## Appendix A. Position resolution of a delay-line nanowire imager inferred from pulse times

### A.1 Model of the line

A superconducting MoSi microwire of length $\ell$ = 1 cm runs over a ground plane on a silicon substrate and is read out at both ends. The coordinate $x$ is measured along the wire from its centre, with end 1 at $x=-\ell/2$ and end 2 at $x=+\ell/2$. The wire is modelled as a uniform, lossless transmission line. Its inductance $L'$ (kinetic plus magnetic) and capacitance $C'$ per unit length are independent of frequency and current. Both ends are terminated in matched loads, and one detection occurs at a time.

The signal voltage $V$ and current $I$ obey the telegrapher's equations

$$\frac{\partial V}{\partial x}=-L'\frac{\partial I}{\partial t},\qquad \frac{\partial I}{\partial x}=-C'\frac{\partial V}{\partial t}.\tag{A1}$$

A pulse $V=f(t\mp x/v)$, $I=\pm V/Z$ of any smooth shape $f$ solves both equations if

$$v=\frac{1}{\sqrt{L'C'}},\qquad Z=\sqrt{\frac{L'}{C'}}.\tag{A2}$$

Pulses therefore keep their shape and have the same speed in both directions.

A photon absorbed at position $x$ and time $t_0$ is taken to launch two pulses of equal shape and magnitude, one toward each end. The recorded times are

$$t_1=t_0+\eta+\tau_1+\frac{\ell/2+x}{v}+e_1,\qquad t_2=t_0+\eta+\tau_2+\frac{\ell/2-x}{v}+e_2.\tag{A3}$$

The constants $\tau_1$ and $\tau_2$ contain the cable delays and the mean response time of the wire. The fluctuation $\eta$ of the response time is common to both pulses, whereas $e_1$ and $e_2$ are the timing errors of the two channels. We take $\eta$, $e_1$ and $e_2$ as independent Gaussian variables of zero mean, with standard deviations $s_c$, $s$ and $s$ that do not depend on $x$.

The difference and the mean of the two times separate position from arrival time:

$$D=t_1-t_2=\frac{2x}{v}+\delta+e_1-e_2,\qquad M=\frac{t_1+t_2}{2}=t_0+M_0+\eta+\frac{e_1+e_2}{2}.\tag{A4}$$

Here $\delta=\tau_1-\tau_2$ is the skew of the channels and $M_0=\ell/(2v)+(\tau_1+\tau_2)/2$ is a constant. The common fluctuation cancels from $D$, and the position cancels from $M$. Unbiased estimates for a single event are

$$\hat x=\frac{v}{2}(D-\delta),\qquad \hat t_0=M-M_0.\tag{A5}$$

For zero skew $\hat x=v(t_1-t_2)/2$, which is positive when end 2 responds first. Since independent variances add, the standard deviations of the two estimates are

$$\sigma_x=\frac{v}{2}\sqrt{2s^2}=\frac{vs}{\sqrt2},\qquad \sigma_t=\sqrt{s_c^2+\frac{s^2}{2}}.\tag{A6}$$

Their covariance is $(v/4)(\operatorname{Var}e_1-\operatorname{Var}e_2)$, which vanishes for equal channels.

The channel errors are attributed to amplifier noise. Each channel records the time at which the pulse edge crosses a threshold set at a fixed fraction of the pulse height. The edge is taken as linear, with slope $\dot V$, and the noise voltage $V_n$ as constant during the crossing, so the crossing shifts by $-V_n/\dot V$. An attenuator ahead of each amplifier divides the pulse height by a factor $g$ and is assumed to leave the noise unchanged. With the threshold kept at the same fraction, it multiplies $e_1$ and $e_2$ by $g$ and does not affect $\eta$ or $x$.

### A.2 Data and unknowns

All readings below were made for this exercise and rounded as data are. The parameters inferred from them describe the model line and are not material data for MoSi.

A pulsed light spot is centred at a chosen position $X$, and each light pulse defines $t_0=0$. The absorption position is Gaussian about $X$, with an unknown standard deviation $b$, and is independent of the timing errors. Table A1 lists the mean values of $D$ and $M$ at $n=5$ positions, without attenuation. Each mean $\bar D_i$ has a standard error $u_D$ = 1.0 ps and each mean $\bar M_i$ a standard error $u_M$ = 0.3 ps. These errors are independent from row to row and include counting statistics, rounding and the placement of the spot, so the $X_i$ are treated as free of error.

**Table A1.** Mean times against spot position.

| $X_i$ (mm) | $\bar D_i$ (ps) | $\bar M_i$ (ps) |
|---:|---:|---:|
| -4 | -1923.1 | 6225.6 |
| -2 | -944.5 | 6225.0 |
| 0 | 37.3 | 6225.5 |
| 2 | 1018.3 | 6225.1 |
| 4 | 1997.2 | 6225.8 |

Table A2 lists sample standard deviations from two further runs at $X=0$, each of $N$ = 2500 independent events. Their uncertainty is taken to be the sampling error.

**Table A2.** Widths of the time distributions.

| Attenuation factor | Standard deviation of $D$ (ps) | Standard deviation of $M$ (ps) |
|---:|---:|---:|
| 1 | 13.4 | 11.6 |
| 2 | 23.9 | 15.0 |

A low-frequency measurement with the loads removed gives the total capacitance $\ell C'$ = (4.00 ± 0.08) pF. The length $\ell$ and the factor $g$ are treated as free of error.

The unknowns are $v$, $\delta$, $M_0$, $s$, $s_c$, $b$, $L'$ and $C'$, and from them the position error $\sigma_x$. The symbol $u(q)$ and the numbers after ± denote the standard error of a quantity $q$. For a function of independent data $y_j$ it is evaluated to first order, as $u^2(q)=\sum_j(\partial q/\partial y_j)^2u^2(y_j)$.

### A.3 Velocity and skew from the mean times

By (A4) the expected difference is the straight line $\delta+kX$, with slope $k=2/v$. The positions satisfy $\sum_iX_i=0$, so the normal equations for minimising $\sum_i(\bar D_i-\delta-kX_i)^2$ decouple. With $S=\sum_iX_i^2$ = 40 mm², their solution is

$$k=\frac1S\sum_iX_i\bar D_i,\qquad \delta=\frac1n\sum_i\bar D_i.\tag{A7}$$

Both are linear in the data, with weights $X_i/S$ and $1/n$. Summing the squares and the products of these weights gives

$$u(k)=\frac{u_D}{\sqrt S},\qquad u(\delta)=\frac{u_D}{\sqrt n},\qquad \operatorname{Cov}(k,\delta)=\frac{u_D^2}{nS}\sum_iX_i=0.\tag{A8}$$

Table A1 yields $k$ = (490.17 ± 0.16) ps/mm and $\delta$ = (37.04 ± 0.45) ps. The sum of squared residuals divided by $u_D^2$ is 2.9, against an expectation of $n-2=3$.

From $v=2/k$ follows $u(v)/v=u(k)/k$, and hence $v$ = (4.0802 ± 0.0013) µm/ps. This is 1.36 % of the speed of light in vacuum, and the transit time of the whole line is $T=\ell/v$ = 2.45 ns.

The same formulas applied to the $\bar M_i$ give a slope of (0.025 ± 0.047) ps/mm. The slope lies within one standard error of zero, in agreement with the absence of $x$ from $M$ in (A4). The intercept is $M_0$ = (6225.40 ± 0.13) ps.

### A.4 Timing error and spot size from the widths

To let the data test the independence of the channels, we now allow $e_1$ and $e_2$ a correlation coefficient $\rho$. Let $P_g$ and $Q_g$ be the variances of $D$ and $M$ at attenuation factor $g$. Equation (A4), with the spread of $x$ over the spot included, gives

$$P_g=B+2g^2a_D,\qquad Q_g=s_c^2+\frac{g^2a_M}{2},\tag{A9}$$

where

$$B=\frac{4b^2}{v^2},\qquad a_D=s^2(1-\rho),\qquad a_M=s^2(1+\rho).$$

A single value of $P_g$ fixes one combination of $B$ and $a_D$ and cannot separate spot size from timing error. The unattenuated run and the run at $g$ = 2 together give two linear equations for each pair of unknowns, with the solutions

$$a_D=\frac{P_g-P_1}{2(g^2-1)},\qquad B=\frac{g^2P_1-P_g}{g^2-1},\tag{A10}$$

$$a_M=\frac{2(Q_g-Q_1)}{g^2-1},\qquad s_c^2=\frac{g^2Q_1-Q_g}{g^2-1}.\tag{A11}$$

For $N$ independent Gaussian values, $N-1$ times the ratio of sample variance to true variance follows a chi-squared distribution with $N-1$ degrees of freedom, whose variance is $2(N-1)$. Each sample variance thus has the relative standard error

$$\epsilon=\sqrt{\frac{2}{N-1}},\tag{A12}$$

which is 2.83 % here. The measured variances replace the true ones in the error formulas. For equal channels $D$ and $M$ are uncorrelated at any $\rho$, and being jointly Gaussian they are independent. The four sample variances are therefore independent, and (A10) leads to

$$u(a_D)=\frac{\epsilon\sqrt{P_1^2+P_g^2}}{2(g^2-1)},\qquad u(B)=\frac{\epsilon\sqrt{g^4P_1^2+P_g^2}}{g^2-1},\tag{A13}$$

$$\operatorname{Cov}(a_D,B)=-\frac{\epsilon^2\,(g^2P_1^2+P_g^2)}{2(g^2-1)^2}.\tag{A14}$$

With $Q$ in place of $P$, the second formula of (A13) gives $u(s_c^2)$, and four times the first gives $u(a_M)$. All these errors diverge as $g\to1$, where the two runs supply the same equation.

Table A2 yields $a_D$ = (65.3 ± 2.8) ps² and $a_M$ = (60.3 ± 4.9) ps². The correlation of the channels and its error follow as

$$\rho=\frac{a_M-a_D}{a_M+a_D},\qquad u(\rho)=\frac{2\sqrt{a_D^2u^2(a_M)+a_M^2u^2(a_D)}}{(a_M+a_D)^2}.\tag{A15}$$

The result, $\rho$ = -0.040 ± 0.046, lies within one standard error of zero, so we retain independent channels. We take $s=\sqrt{a_D}$, because $\operatorname{Var}(e_1-e_2)=2a_D$ for every $\rho$ and the position error computed from this choice does not rest on $\rho=0$.

A square root halves a relative error. Thus $s$ = (8.08 ± 0.17) ps and $s_c$ = (10.22 ± 0.27) ps. The spot size and its error are

$$b=\frac{\sqrt B}{k},\qquad \frac{u^2(b)}{b^2}=\frac{u^2(B)}{4B^2}+\frac{u^2(k)}{k^2},\tag{A16}$$

so that $b$ = (14.3 ± 1.3) µm.

The relative error of $b$, 8.8 %, exceeds that of $s$, 2.2 %. The numerator of $B$ is the difference between $g^2P_1$ = 718 ps² and $P_g$ = 571 ps², and it carries the sampling errors of both. By (A13) and (A14) the estimates of $a_D$ and $B$ have the correlation coefficient -0.83, so an overestimate of the timing error tends to accompany an underestimate of the spot size.

### A.5 Resolution in position and time

Inserting $v=2/k$ and $s^2=a_D$ into (A6) expresses the position error of the unattenuated imager through the data:

$$\sigma_x=\frac{vs}{\sqrt2}=\frac1k\sqrt{\frac{P_g-P_1}{g^2-1}}.\tag{A17}$$

The slope and the variances come from separate runs, so their contributions add in quadrature:

$$\frac{u^2(\sigma_x)}{\sigma_x^2}=\frac{u^2(k)}{k^2}+\frac{P_1^2+P_g^2}{2(N-1)(P_g-P_1)^2}.\tag{A18}$$

The position error of a single event is therefore

**$\sigma_x$ = (23.3 ± 0.5) µm.**

The slope contributes a relative error of 0.032 % and the widths contribute 2.2 %. The widths dominate, and their contribution falls as $(N-1)^{-1/2}$.

The distribution of $\hat x$ in the unattenuated run has the standard deviation $\sqrt{P_1}/k=\sqrt{\sigma_x^2+b^2}$ = 27.3 µm. Reading this width as the resolution would overstate $\sigma_x$ by 17 %.

The separation of timing error from spot size in (A9) is shown in the figure as the width $\sqrt{P_g}/k=\sqrt{b^2+g^2\sigma_x^2}$ against the attenuation factor, with $b$ = 14.3 µm and $\sigma_x$ = 23.3 µm fixed by the two runs, so that the curve passes through both points by construction. Extrapolated to $g=0$, the width reduces to the spot size, while at large $g$ it approaches the line $g\sigma_x$ of the timing error alone. The gap between the curve and this line at $g=1$ is the amount by which the unattenuated width overstates the position error.

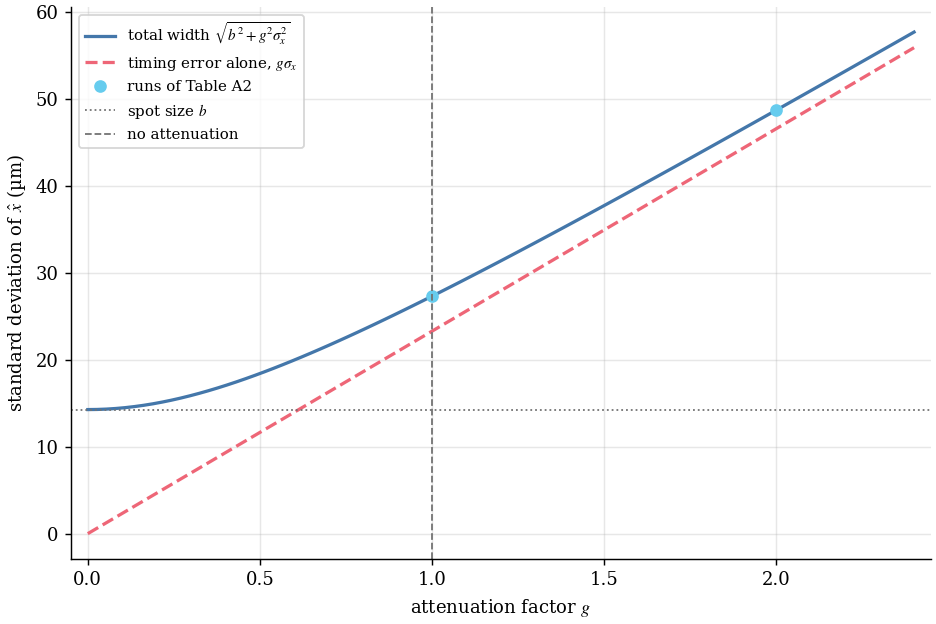

The image of a point source is Gaussian, with full width at half maximum

$$W=2\sqrt{2\ln2}\,\sigma_x=2\sqrt{\ln2}\,vs,\tag{A19}$$

which is (54.9 ± 1.2) µm. If one resolution element is defined to have length $W$, the line holds $\ell/W=T/(2\sqrt{\ln2}\,s)$ = 182 ± 4 elements.

Errors $\Delta\delta$ and $\Delta k$ in the calibration are shared by all events. To first order they displace the estimate $\hat x=(D-\delta)/k$ by $-(\Delta\delta+x\,\Delta k)/k$. With (A8), this displacement has the standard deviation

$$u_{\mathrm{cal}}(x)=\frac{v\,u_D}{2}\sqrt{\frac1n+\frac{x^2}{S}},\tag{A20}$$

which grows from 0.91 µm at the centre to 1.9 µm at the ends. The centroid of $m$ events from a point source has the random error $\sigma_x/\sqrt m$, while $u_{\mathrm{cal}}$ does not decrease with $m$. At the ends the two are equal for $m$ near 158.

The error of the arrival time follows from the unattenuated width of $M$, since $\sigma_t^2=s_c^2+a_M/2=Q_1$. Its relative error is $\epsilon/2$, which gives $\sigma_t$ = (11.60 ± 0.16) ps. If $t_1$ alone served as the time stamp under uniform illumination, the unknown position would add the variance $\ell^2/(12v^2)$. The error would then be $\sqrt{s_c^2+s^2+\ell^2/(12v^2)}$ = 708 ps, larger than $\sigma_t$ by a factor of 61.

### A.6 Inductance and impedance of the line

The propagation times in (A3) depend on $L'$ and $C'$ through their product, so they cannot fix the two separately. The capacitance reading supplies $C'$ = (400 ± 8) pF/m. Equation (A2) with $v=2/k$ then gives

$$L'=\frac{k^2}{4C'},\qquad Z=\frac{k}{2C'},\tag{A21}$$

with the relative errors

$$\frac{u^2(L')}{L'^2}=4\frac{u^2(k)}{k^2}+\frac{u^2(C')}{C'^2},\qquad \frac{u^2(Z)}{Z^2}=\frac{u^2(k)}{k^2}+\frac{u^2(C')}{C'^2}.\tag{A22}$$

The values are $L'$ = (150 ± 3) nH/mm and $Z$ = (613 ± 12) Ω, and the capacitance dominates both errors. For an assumed wire width $w$ = 1 µm, the model line has an inductance per square of $L'w$ = (150 ± 3) pH.

The error of the capacitance does not enter $\sigma_x$, because (A17) contains the measured slope directly. In terms of the line constants the position error is $\sigma_x=s/\sqrt{2L'C'}$. At fixed $s$, $C'$ and $\ell$, a fourfold inductance per unit length therefore halves the position error and doubles both the transit time and the number of resolution elements.